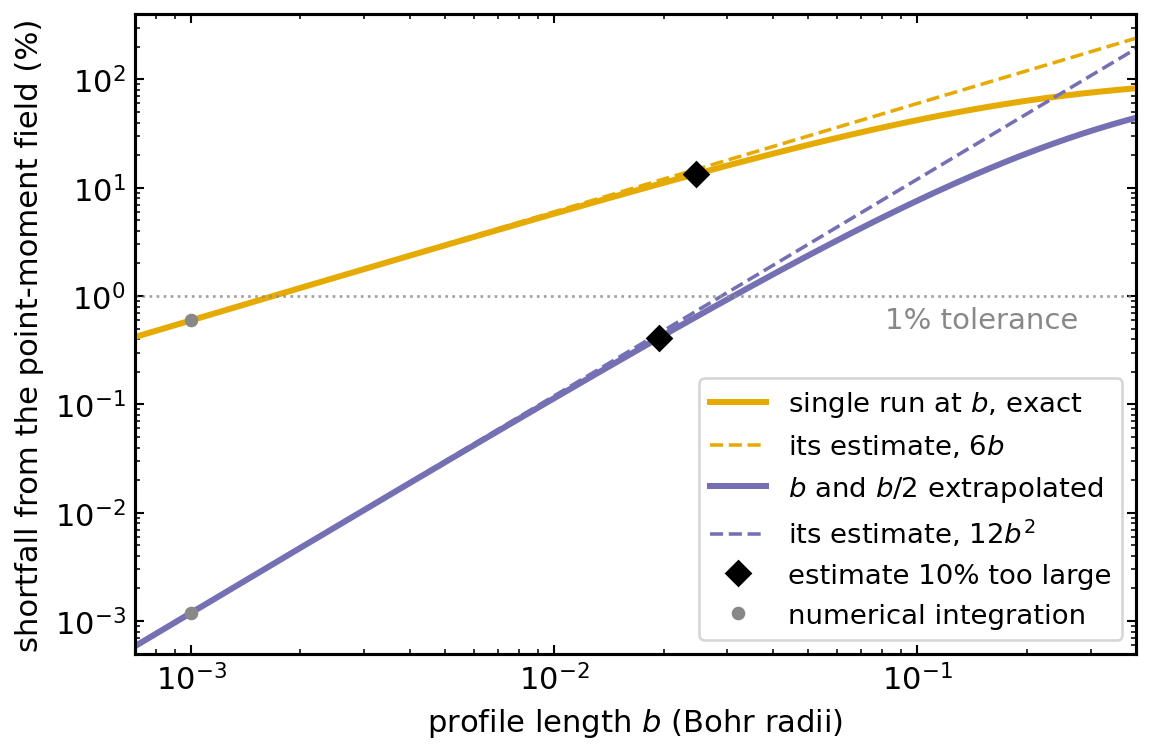

**Need.** A code computes the contact hyperfine field of hydrogen 1s by spreading the proton's magnetic moment over a profile $\rho\propto e^{-r/b}$ and integrating its field over the electron density. The result must lie within 1% of the point-moment value, including numerical error. The radial grid is uniform, with a fixed number of points per length $b$ and a fixed outer radius, so a run costs an amount proportional to $1/b$. Choose the method and $b$.

**Candidates.** The model has a nonrelativistic electron and a point charge for the proton; $b$ is a numerical device, not the proton's measured size. With lengths in Bohr radii, one run returns the fraction $R(b)=(1+2b)^{-3}$ of the point-moment field. The alternative is two runs, combined as $2R(b/2)-R(b)$.

The slopes at the left of the figure show what the second run buys. The 1s density has a cusp, falling as $1-2r$ near the proton, and the profile's mean radius is $3b$. The single-run shortfall therefore starts as $6b$. The combination removes this linear term and leaves a quadratic one.

**Cost at the limit.** Read the $b$ at which the solid yellow curve meets the dotted line, and take its reciprocal. This is the cost of the cheapest single run that meets the tolerance, with nothing left for grid error.

For the pair, the solid blue curve meets the same line just above $b=0.03$. Its horizontal distance from the yellow crossing overstates the gain in resolution, because the second run must resolve $b/2$. The pair's cost is

$$
\frac1b+\frac{2}{b}=\frac3b .
$$

**Setting.** Take the pair with $b=0.02$, just to the right of the lower black diamond. Its cost is 150 in these units, about a quarter of the reciprocal you read from the yellow crossing, and it already has a reserve. The two runs have shortfalls of 11.10% and 5.77%, so the combination leaves

$$
2\times5.77\%-11.10\%=0.44\% .
$$

A single run with the same residual shortfall would have to sit almost at the left edge of the figure, near $b=0.0007$. That costs roughly 1400, more than nine times as much as the pair.

**Error budget.** Extrapolation can amplify grid error. If each run is uncertain by $\varepsilon$, expressed as a percentage of the point-moment field, the worst combination of signs gives $3\varepsilon$. Specify $\varepsilon\le0.15\%$:

| Contribution | Share of the 1% |
|---|---:|
| Remaining finite-size shortfall | 0.44% |
| Worst-case grid error, $3\times0.15\%$ | 0.45% |
| Unallocated | 0.11% |

Moving $b$ right to the blue crossing would cut the cost by about a third, but would use the entire tolerance before any grid error is counted.

**Using the quick estimate.** For a different permitted shortfall, $12b^2$ is a safe first sizing rule over the range drawn: its dashed line lies above the exact curve, so the $b$ it gives is always smaller than necessary. The price of that safety is the horizontal gap between the two blue lines: about 7% in $b$ at a 1% shortfall, but a factor of two at 44%, where the exact curve leaves the figure. The diamonds mark where each estimate is 10% too large. The pair reaches that point at the smaller $b$, even though its actual shortfall there is far lower. Extrapolation has improved the answer without widening the range in which its leading error term is accurate.

For a one-electron ion of nuclear charge $Z$ in the same model, the density contracts by $Z$, so the equivalent setting is $b=0.02/Z$.

**Choice:** two runs, at $b=0.02$ and $0.01$ Bohr radii, extrapolated linearly to zero. The finite-size shortfall is 0.44%, leaving 0.56 percentage points for numerical error; with each run held to 0.15%, at least 0.11 points remain in reserve.